# How does the Meissner moment of an MgB₂ powder respond to warming, milling, sieving and pressure?

## Question

I have two batches of MgB₂ powder, each of mass 20 mg, in an applied field $\mu_0H_0$ = 1 mT. Take these example numbers as the measured size histogram of the coarse batch:

| Class $i$ | 1 | 2 | 3 | 4 | 5 |
|---|---|---|---|---|---|
| Radius $R_i$ (nm) | 400 | 600 | 800 | 1200 | 1600 |
| Count $N_i$ | 400 | 300 | 180 | 90 | 30 |

The fine batch has the same counts, with every radius divided by 10. In which direction, and by how much, does the diamagnetic signal change if I

1. warm the powder from $T=0$ to 0.7 $T_c$,
2. mill it until every radius is halved,
3. sieve out the two smallest classes,
4. replace the distribution by a single size equal to its mean, or
5. apply a pressure of 1 GPa?

Can the signs be found before any numbers are put in?

## Answer

Yes, except for narrowing, where one must also know the range of $R/\lambda$. In the London model the signs follow from the slope and curvature of one function of $R/\lambda$, the grain radius over the penetration depth. Warming and milling weaken the signal. Sieving out the small grains reduces the total moment but strengthens the susceptibility. So does pressure, if the effective mass and the number of superconducting carriers stay fixed. Narrowing the distribution at fixed volume-weighted mean radius acts in opposite directions on your two batches.

### Model and conventions

I use SI units and treat each grain as a vortex-free sphere that obeys the local, isotropic London equation, with one $\lambda$ for all grains. The grains are electrically isolated and dispersed, and each is taken to feel the applied field $H_0$ with no contribution from its neighbours. For $T=0$ I assume $\lambda_0$ = 100 nm. This is a model parameter, so the responses below are those of the model powder.

The susceptibility is the moment divided by $H_0$ and by the volume of solid. Both moment and susceptibility are negative. All percentage changes refer to their magnitudes, so a negative change means a weaker signal.

### One sphere

In the gauge $\nabla\cdot\mathbf A=0$, with no normal component of $\mathbf A$ at the surface, the London current is

$$\mathbf j=-\frac{\mathbf A}{\mu_0\lambda^2},\qquad \lambda^2=\frac{m^*}{\mu_0n_se^2},$$

where $n_s$, $m^*$ and $e$ are the density, effective mass and charge of the superconducting carriers. Put the polar axis along the field and write $\mathbf A=f(r)\sin\theta\,\hat{\boldsymbol\varphi}$. Inside the sphere Ampère's law becomes

$$f''+\frac2r f'-\frac{2}{r^2}f=\frac{f}{\lambda^2}.$$

The solution regular at the centre is

$$f=C\,g(r/\lambda),\qquad g(u)=\frac{u\cosh u-\sinh u}{u^2}.$$

Outside, the potential is that of the uniform field plus a dipole of moment $m$:

$$f=\mu_0\left(\frac{H_0r}{2}+\frac{m}{4\pi r^2}\right).$$

Both components of $\mathbf B$ are continuous at $r=R$, so $f$ and $f'$ are continuous. The combination $f'+2f/r$ equals $\tfrac32\mu_0H_0$ outside, whatever $m$ is. Since $g'+2g/u=\sinh u/u$, matching it gives $C=\tfrac32\mu_0H_0R/\sinh x$, with $x=R/\lambda$. Continuity of $f$ then gives

$$m=-2\pi R^3H_0\,F(x),\qquad F(x)=1-\frac3x\coth x+\frac{3}{x^2}. \tag{1}$$

Dividing by $\tfrac43\pi R^3H_0$ gives $\chi=-\tfrac32F(x)$.

**Large grains.** Equation (1) can be rearranged as

$$F=\left(1-\frac1x\right)^3+\frac1{x^3}-\frac{6}{x\,(e^{2x}-1)}.$$

For $R\gg\lambda$ the grain therefore has the moment of a perfect diamagnet of radius $R-\lambda$, and $\chi\to-\tfrac32(1-3\lambda/R)$. A change in $\lambda$ alters the thickness of the unscreened skin and leaves the core screened.

**Small grains.** Inserting $\coth x=1/x+x/3-x^3/45+\dots$ gives $F\to x^2/15$, so

$$\chi\to-\frac{R^2}{10\lambda^2}\qquad(R\ll\lambda).$$

Here the field passes through the grain to leading order, and the whole induced current is proportional to $1/\lambda^2$.

**Between the limits.** The partial fraction expansion $\coth x=1/x+\sum_{n\ge1}2x/(x^2+n^2\pi^2)$, together with $\sum_{n\ge1}6/(n^2\pi^2)=1$, turns (1) into

$$F(x)=\sum_{n=1}^\infty\frac{6}{n^2\pi^2}\,\frac{x^2}{x^2+n^2\pi^2}. \tag{2}$$

Each term is positive and has the logarithmic slope $2n^2\pi^2/(x^2+n^2\pi^2)$, which lies between 0 and 2. The logarithmic slope $s=xF'/F$ of the sum is a weighted mean of these slopes, so $F$ increases with $x$ and $0<s<2$. For calculation,

$$xF'=\frac3x\coth x+\frac{3}{\sinh^2x}-\frac6{x^2}.$$

This gives $s\to2$ for small grains and $s\simeq3/x$ for large ones.

### The powder

The moments of independent grains add, so each class enters with its volume fraction $w_i$. With $V$ the total volume of solid and $x_i=R_i/\lambda$,

$$w_i=\frac{N_iR_i^3}{\sum_jN_jR_j^3},\qquad \chi=-\frac32\sum_iw_iF(x_i),\qquad m_{\rm tot}=\chi VH_0. \tag{3}$$

Suppose every $x_i$ is multiplied by the same factor $k$. The $w_i$ stay the same, and the response exponent is

$$S=\frac{d\ln\lvert\chi\rvert}{d\ln k}=\frac{\sum_iw_iF(x_i)\,s(x_i)}{\sum_iw_iF(x_i)}. \tag{4}$$

As a weighted mean of $s$, it also obeys $0<S<2$. Integrating over $\ln k$ gives a bound, and holding $S$ at its starting value gives an estimate:

$$k^2<\frac{\chi_{\rm new}}{\chi}<1\quad(k<1),\qquad \frac{\chi_{\rm new}}{\chi}\approx k^S. \tag{5}$$

To find $V$, I use the compiled lattice constants $a$ = 3.0834 Å and $c$ = 3.5213 Å (300 K, listed by Loa 2002), taken to hold at low temperature too. The hexagonal cell has volume $\tfrac{\sqrt3}{2}a^2c$ and contains one formula unit. With atomic masses of 24.305 amu for Mg and 10.811 amu for B, the density is 2.63 g/cm³, so $V$ = 7.60 mm³ for each batch.

At $T=0$ the classes contribute as follows:

| Class | $w_i$ (%) | $x_i$, coarse | $F$, coarse | $x_i$, fine | $F$, fine |
|---|---|---|---|---|---|
| 1 | 5.6 | 4.0 | 0.437 | 0.4 | 0.0105 |
| 2 | 14.1 | 6.0 | 0.583 | 0.6 | 0.0232 |
| 3 | 20.0 | 8.0 | 0.672 | 0.8 | 0.0402 |
| 4 | 33.7 | 12.0 | 0.771 | 1.2 | 0.0845 |
| 5 | 26.7 | 16.0 | 0.824 | 1.6 | 0.138 |

Equations (3) and (4) then give the state from which each of the five changes starts:

| Batch | $\chi$ | $m_{\rm tot}$ (A m²) | $S$ |
|---|---|---|---|
| Coarse | −1.08 | −6.54 × 10⁻⁶ | 0.331 |
| Fine | −0.116 | −6.99 × 10⁻⁷ | 1.71 |

The fine batch has the weaker signal, but its relative response to a small change in $R/\lambda$ is 5.2 times as large.

Compared with the coarse batch, the fine batch lies on a lower but much steeper part of $F(x)$, plotted here on logarithmic axes with the five classes of each batch marked at $T=0$, where $\lambda_0$ = 100 nm. The slope of the curve on these axes is $s$. The fine classes stay close to the small-grain limit $x^2/15$, of slope 2, while the coarse classes lie where the curve flattens towards complete screening, $F=1$.

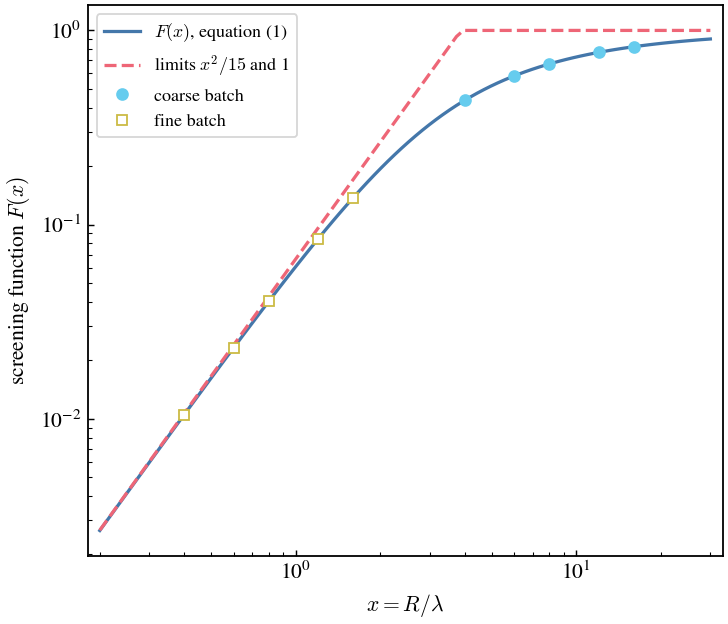

### 1. Warming

**Reasoning.** Assume the two-fluid law $\lambda=\lambda_0/\sqrt{1-t^4}$, with $t=T/T_c$, and keep the radii fixed. Then $k=\sqrt{1-t^4}$ is below 1, so the signal weakens. By (5), the fractional loss is less than $1-k^2=t^4$, which is 24.0 %. The fine batch, with $S$ nearer to 2, should come closer to this bound.

**Calculation.** The penetration depth grows to 115 nm, and $k$ = 0.872. The estimate $k^S$ predicts changes of -4.4 % for the coarse batch and -21.0 % for the fine one. The full sum (3) gives **-4.7 %** and **-21.3 %**. Since $V$ is fixed, these figures hold for both $\chi$ and $m_{\rm tot}$.

### 2. Milling

**Reasoning.** Let each grain become eight spheres of half the radius, with $\lambda$ unchanged. The volume of solid is conserved and $k=1/2$. By (5), the signal falls but keeps more than a quarter of its value. In the large-grain limit the loss comes from doubling the surface, and with it the volume of unscreened skin. In the small-grain limit $\chi\propto R^2$, and the ratio tends to the bound of one quarter.

**Calculation.** The estimate $2^{-S}$ predicts -20.5 % (coarse) and -69.5 % (fine). The full sum gives **-27.8 %** and **-71.9 %**. Both losses exceed the estimate because $S$ grows along the way, ending at 0.636 and 1.92.

Halving all radii has the same effect on $\chi$ as doubling $\lambda$, since (3) contains their ratio. It follows that a common scale error in the measured radii passes unchanged into a value of $\lambda$ fitted to $\chi$.

### 3. Sieving out the small grains

**Reasoning.** Every grain contributes a negative moment, so removing grains reduces $\lvert m_{\rm tot}\rvert$. Let the removed classes carry a fraction $W$ of the volume and a fraction $Q$ of the moment:

$$W=w_1+w_2,\qquad Q=\frac{w_1F(x_1)+w_2F(x_2)}{\sum_iw_iF(x_i)}.$$

The moment is multiplied by $1-Q$ and the susceptibility by $(1-Q)/(1-W)$. Because $F$ increases with $x$, the removed grains have less than the average $F$. Hence $Q<W$, and $\lvert\chi\rvert$ rises.

The two limits give estimates of $Q$. Weighting the counts by $(R_i-\lambda)^3$ gives 14.6 % for the coarse batch. Weighting them by $R_i^5$ gives 4.4 % for the fine one.

**Calculation.** The sieve removes 70 % of the grains but 19.6 % of the volume. The moment changes by **-14.8 %** (coarse) and **-5.0 %** (fine). The susceptibility changes by **+6.0 %** and **+18.2 %**.

### 4. Narrowing the distribution

**Reasoning.** Keep $V$ fixed and give all grains the volume-weighted mean radius $\bar R=\sum_iw_iR_i$. This replaces the mean of $F(x_i)$ by $F(\bar x)$, with $\bar x=\bar R/\lambda$. By Jensen's inequality, the signal rises if $F$ is concave over the range of the histogram and falls if $F$ is convex there.

The second derivative of the $n$th term of (2) has the sign of $n^2\pi^2-3x^2$. All terms, and therefore $F$, are convex for $x<\pi/\sqrt3$. For larger $x$, use

$$F''=\frac{18}{x^4}-\frac{6\coth x}{x^3}-\frac{6}{x^2\sinh^2x}-\frac{6\coth x}{x\sinh^2x}.$$

For $x\ge3$ the second term outweighs the first and the remaining terms are negative, so $F$ is concave. The whole coarse histogram lies above $x=3$ and the whole fine one below $x=\pi/\sqrt3$. The coarse signal must therefore rise and the fine signal must fall.

Expanding about $\bar x$ to second order estimates the relative change as

$$-\frac{F''(\bar x)\,\sigma^2}{2F(\bar x)},\qquad \sigma^2=\sum_iw_i(x_i-\bar x)^2.$$

**Calculation.** The means are $\bar x$ = 11.0 (coarse) and 1.10 (fine). The expansion predicts +3.3 % and -6.7 %. The full formula gives **+4.3 %** and **-6.4 %**.

The choice of mean matters. The mean by count, $\sum_iN_iR_i/\sum_iN_i$, is smaller and corresponds to $x$ = 6.40 in the coarse batch. A powder of that single size differs from the original by -16.1 %, which reverses the sign.

### 5. Pressure

**Reasoning.** Assume that the grains shrink isotropically, with $m^*$ and the number of superconducting carriers in each grain fixed. Write $v=V(P)/V(0)$. Then $R\propto v^{1/3}$, while $n_s\propto1/v$ gives $\lambda\propto v^{1/2}$. The penetration depth shrinks faster than the radius, and $k=v^{-1/6}$ exceeds 1.

Screening thus improves, but there is less volume to screen. With bulk modulus $K$, we have $\delta\ln v=-P/K$ to first order. Referring $\chi$ to the compressed volume,

$$\delta\ln\lvert\chi\rvert=\frac S6\,\frac PK,\qquad \delta\ln\lvert m_{\rm tot}\rvert=-\left(1-\frac S6\right)\frac PK. \tag{6}$$

Since $0<S<2$, the bracket lies between $2/3$ and 1. The susceptibility strengthens and the moment weakens for any size distribution.

**Calculation.** I take the compiled value $K$ = 151 GPa (room temperature, pressure derivative fixed at 4, listed by Vogt 2001) and assume it holds at low temperature. Equation (6) predicts moment changes of −0.626 % (coarse) and −0.473 % (fine).

For the full calculation, integrating $-dP/d\ln v=K+4P$ gives $v=(1+4P/K)^{-1/4}$. Equation (3) then gives moment changes of **−0.616 %** and **−0.466 %**. The susceptibility changes by **+0.036 %** and **+0.19 %**.

These signs rest on the premise of fixed $m^*$. If instead $m^*\propto v^{-\gamma}$, then $k=v^{\gamma/2-1/6}$, and the bracket in (6) becomes $1-S/6+S\gamma/2$. The moment then grows under pressure when $\gamma<1/3-2/S$, which means $\gamma$ below −5.7 for the coarse batch and below −0.83 for the fine one.